Grafting density and chain overlap from dry brush thickness

The dry thickness of an end-grafted polymer layer gives the number of chains per area, once the density of the layer and the molar mass of a chain are known. Combined with the size of an ideal coil, it also gives a dimensionless measure of chain overlap. For ideal chains at fixed dry thickness, that measure does not depend on the molar mass.

Result

σ = ρ h N_A / M

S = σ π Rg² = π ρ h b² / (6 m₀)

Symbols and conventions

h: thickness of the dry polymer layer alone, without the oxide beneath it
ρ: mass density of the dry layer
M: molar mass of one chain
N_A: Avogadro constant
σ: grafting density, the number of chains per substrate area
m₀: mass of one repeat unit (a mass per unit, not per mole)
N: number of repeat units per chain
b: statistical segment length, referred to one repeat unit
Rg: root-mean-square radius of gyration of a free ideal chain with the same N
S: reduced grafting density

Rg belongs to a reference coil, free of the surface and of its neighbours. It is not the size of the chain inside the brush.

Premises

P1. The substrate is flat, and the dry layer has uniform density ρ and uniform thickness h.
P2. The layer contains no solvent and no free chains. Each chain is attached by one end.
P3. All chains have the same molar mass M. Step 6 lifts this premise.
P4. The end groups carry no mass, so M = N N_A m₀. Step 7 lifts this premise.
P5. The reference coil is a continuous Gaussian chain: two points at contour positions s and s′, counted in repeat units, have the mean square separation b²|s − s′|. Mass is spread evenly along the contour.

Step 1. Count the chains

Take a substrate area A. By P1 the layer above it has volume A h and mass ρ A h. By P2 and P3 this mass consists of σA chains, each of mass M/N_A. Equating the two expressions for the mass gives

ρ A h = σ A M / N_A.

Division by A M/N_A yields

σ = ρ h N_A / M.

The area per chain is 1/σ. The length ℓ = σ^(−1/2) is the side of a square with that area, and it serves as a measure of the anchor spacing.

Step 2. Express Rg through pair separations

Let r(s) be the position of the chain at contour position s, with 0 ≤ s ≤ N. The centre of mass is r_c = (1/N) ∫ r(s) ds, and the radius of gyration is defined by

Rg² = (1/N) ∫ ⟨|r(s) − r_c|²⟩ ds.

Set q(s) = r(s) − r_c, so that ∫ q(s) ds = 0. Since r(s) − r(s′) = q(s) − q(s′), expanding the square gives

∫∫ |r(s) − r(s′)|² ds ds′ = 2N ∫ |q(s)|² ds − 2 |∫ q(s) ds|².

The last term vanishes. Averaging over conformations and dividing by 2N² leads to

Rg² = (1/(2N²)) ∫∫ ⟨|r(s) − r(s′)|²⟩ ds ds′.

Step 3. Evaluate Rg for the ideal chain

Insert the separation from P5:

Rg² = (b²/(2N²)) ∫∫ |s − s′| ds ds′.

The integrand is symmetric in s and s′, so the double integral is twice its part with s′ < s:

∫∫ |s − s′| ds ds′ = 2 ∫₀ᴺ ds ∫₀ˢ (s − s′) ds′ = 2 ∫₀ᴺ (s²/2) ds = N³/3.

Hence

Rg² = N b² / 6.

With N = M/(N_A m₀) from P4, this becomes

Rg² = M b² / (6 N_A m₀).

Step 4. Give the reduced density a geometric meaning

Draw a disc of radius Rg around each anchor point. Let n(x) be the number of discs that cover the surface point x. Integrating n(x) over the area A adds up the disc areas. For large A, the discs cut by the edge contribute a vanishing share, so the integral is σA · πRg². Division by A gives the mean number of discs over a surface point:

S = σ π Rg² = π (Rg/ℓ)².

The count n(x) is a whole number. If no discs overlapped, n(x) would be 0 or 1 apart from the disc rims, and its mean could not exceed 1. Therefore S > 1 proves that reference discs overlap, whatever the arrangement of the anchors.

The converse does not follow. Two anchors closer together than 2Rg have overlapping discs even when the mean S is below 1.

Step 5. Combine the two results

Multiply σ from Step 1 by πRg² from Step 3:

S = (ρ h N_A / M) · π · M b² / (6 N_A m₀) = π ρ h b² / (6 m₀).

M cancels. At fixed h, doubling M halves the number of chains per area and doubles the disc area of each chain. The mean coverage stays the same.

Setting S = 1 defines a threshold thickness:

h₁ = 6 m₀ / (π ρ b²), so that S = h/h₁.

The threshold contains the density and the two repeat-unit parameters, but no chain length.

Two conditions stand behind the cancellation.

Fixed thickness. If σ is held fixed instead of h, then S = σπRg² grows in proportion to M, because Rg² does. The dry thickness h = σM/(ρN_A) then grows in the same proportion, and S = h/h₁ still holds.

Ideal chains. Suppose the reference size follows Rg = c M^ν, with c and ν constant. Then

S = π ρ h N_A c² M^(2ν − 1).

At fixed h this is independent of M for ν = 1/2, the ideal exponent. For ν > 1/2 it rises with M. A value of S must therefore be quoted together with the reference state of Rg.

Step 6. Allow a distribution of chain lengths

Let σᵢ be the number of chains of molar mass Mᵢ per area, with σ = Σᵢ σᵢ. The mass balance of Step 1 becomes

ρ h N_A = Σᵢ σᵢ Mᵢ = σ Mₙ,

where Mₙ = Σᵢ σᵢMᵢ / σ is the number-average molar mass of the grafted chains. The grafting density is therefore σ = ρ h N_A / Mₙ. Inserting the mass average M_w in place of Mₙ would make the result too small by the factor Mₙ/M_w whenever the two averages differ.

For the overlap, each species contributes discs of its own size:

S = Σᵢ σᵢ π Mᵢ b² / (6 N_A m₀) = (π b² / (6 N_A m₀)) Σᵢ σᵢ Mᵢ = π ρ h b² / (6 m₀).

The mean coverage is the same as for uniform chains. At fixed h, it depends neither on the average length nor on the width of the distribution.

Step 7. Allow a massive end group

Return to uniform chains and let M include a molar mass Mₑ of end groups that add no contour length to the coil. With ρ still the density of the whole layer, Step 1 is unchanged. The number of repeat units is now N = (M − Mₑ)/(N_A m₀), and Rg² = N b²/6 gives

S = (π ρ h b² / (6 m₀)) (1 − Mₑ/M).

The end group brings back a dependence on M, through the mass fraction Mₑ/M. This fraction tends to zero as M grows at fixed Mₑ.

Step 8. Follow errors in the inputs

Taking logarithms of the two results under P1 to P5 and differentiating gives, for small changes,

dσ/σ = dρ/ρ + dh/h − dM/M

dS/S = dρ/ρ + dh/h + 2 db/b − dm₀/m₀.

A relative error in h enters both quantities with weight one. An error in M changes σ but not S. An error in b changes S with weight two and leaves σ untouched.

Numerical illustration: phosphonic-acid-terminated polystyrene on copper oxide

Consider a model brush in which each polystyrene chain is attached to copper oxide by its phosphonic-acid end. The thickness readings are made up for this exercise. The oxide measures 2 nm before grafting, and oxide plus dry brush measure 7 nm afterwards. The model takes the oxide thickness as unchanged by grafting, so the brush thickness is the difference, h = 5 nm.

The repeat unit C₈H₈ has mass m₀ = 104.15 amu. The layer density ρ = 1.05 g/cm³ and the segment length b = 0.7 nm are assumed parameters, so the results below are those of the model.

Compare two brushes of this same thickness, with different chain lengths and with end-group mass set to zero.

Brush A, M = 10 kg/mol:
N = 96.0
σ = 0.316 chains per nm²
ℓ = 1.78 nm
Rg = 2.80 nm
S = 7.79

Brush B, M = 40 kg/mol:
N = 384
σ = 0.0790 chains per nm²
ℓ = 3.56 nm
Rg = 5.60 nm
S = 7.79

The longer chains are grafted more sparsely, yet both brushes have the same S. It exceeds 1, so the reference discs overlap in both. The threshold thickness is h₁ = 0.642 nm, and h/h₁ reproduces S.

At fixed dry thickness S stays constant as M changes, whereas at fixed grafting density it rises in proportion to M. The plot shows S against M for h = 5 nm and for σ held at 0.316 and 0.0790 chains per nm², the values of brushes A and B, with ρ = 1.05 g/cm³, b = 0.7 nm and m₀ = 104.15 amu throughout. Each rising line meets the constant one at the molar mass of its brush, 10 kg/mol for A and 40 kg/mol for B.

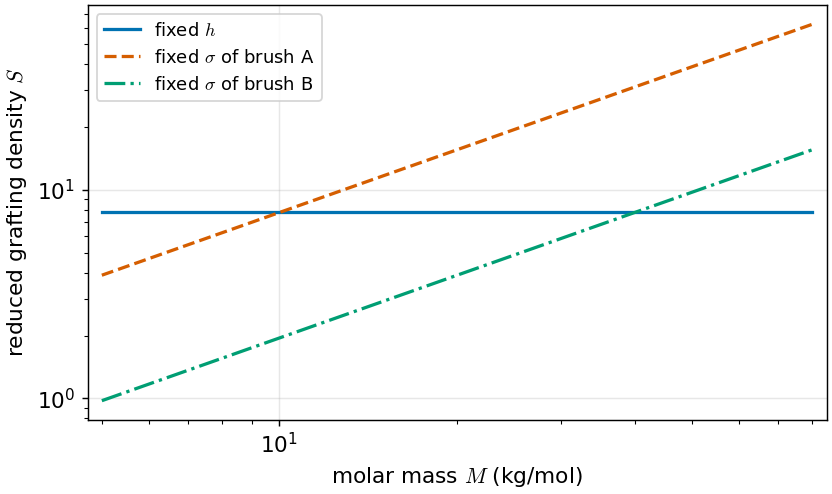

An assumed end-group molar mass of 0.1 kg/mol, included in M, would lower S by 1.0 % for brush A and by 0.25 % for brush B. Using the combined thickness of oxide and brush as h would multiply both σ and S by 1.40.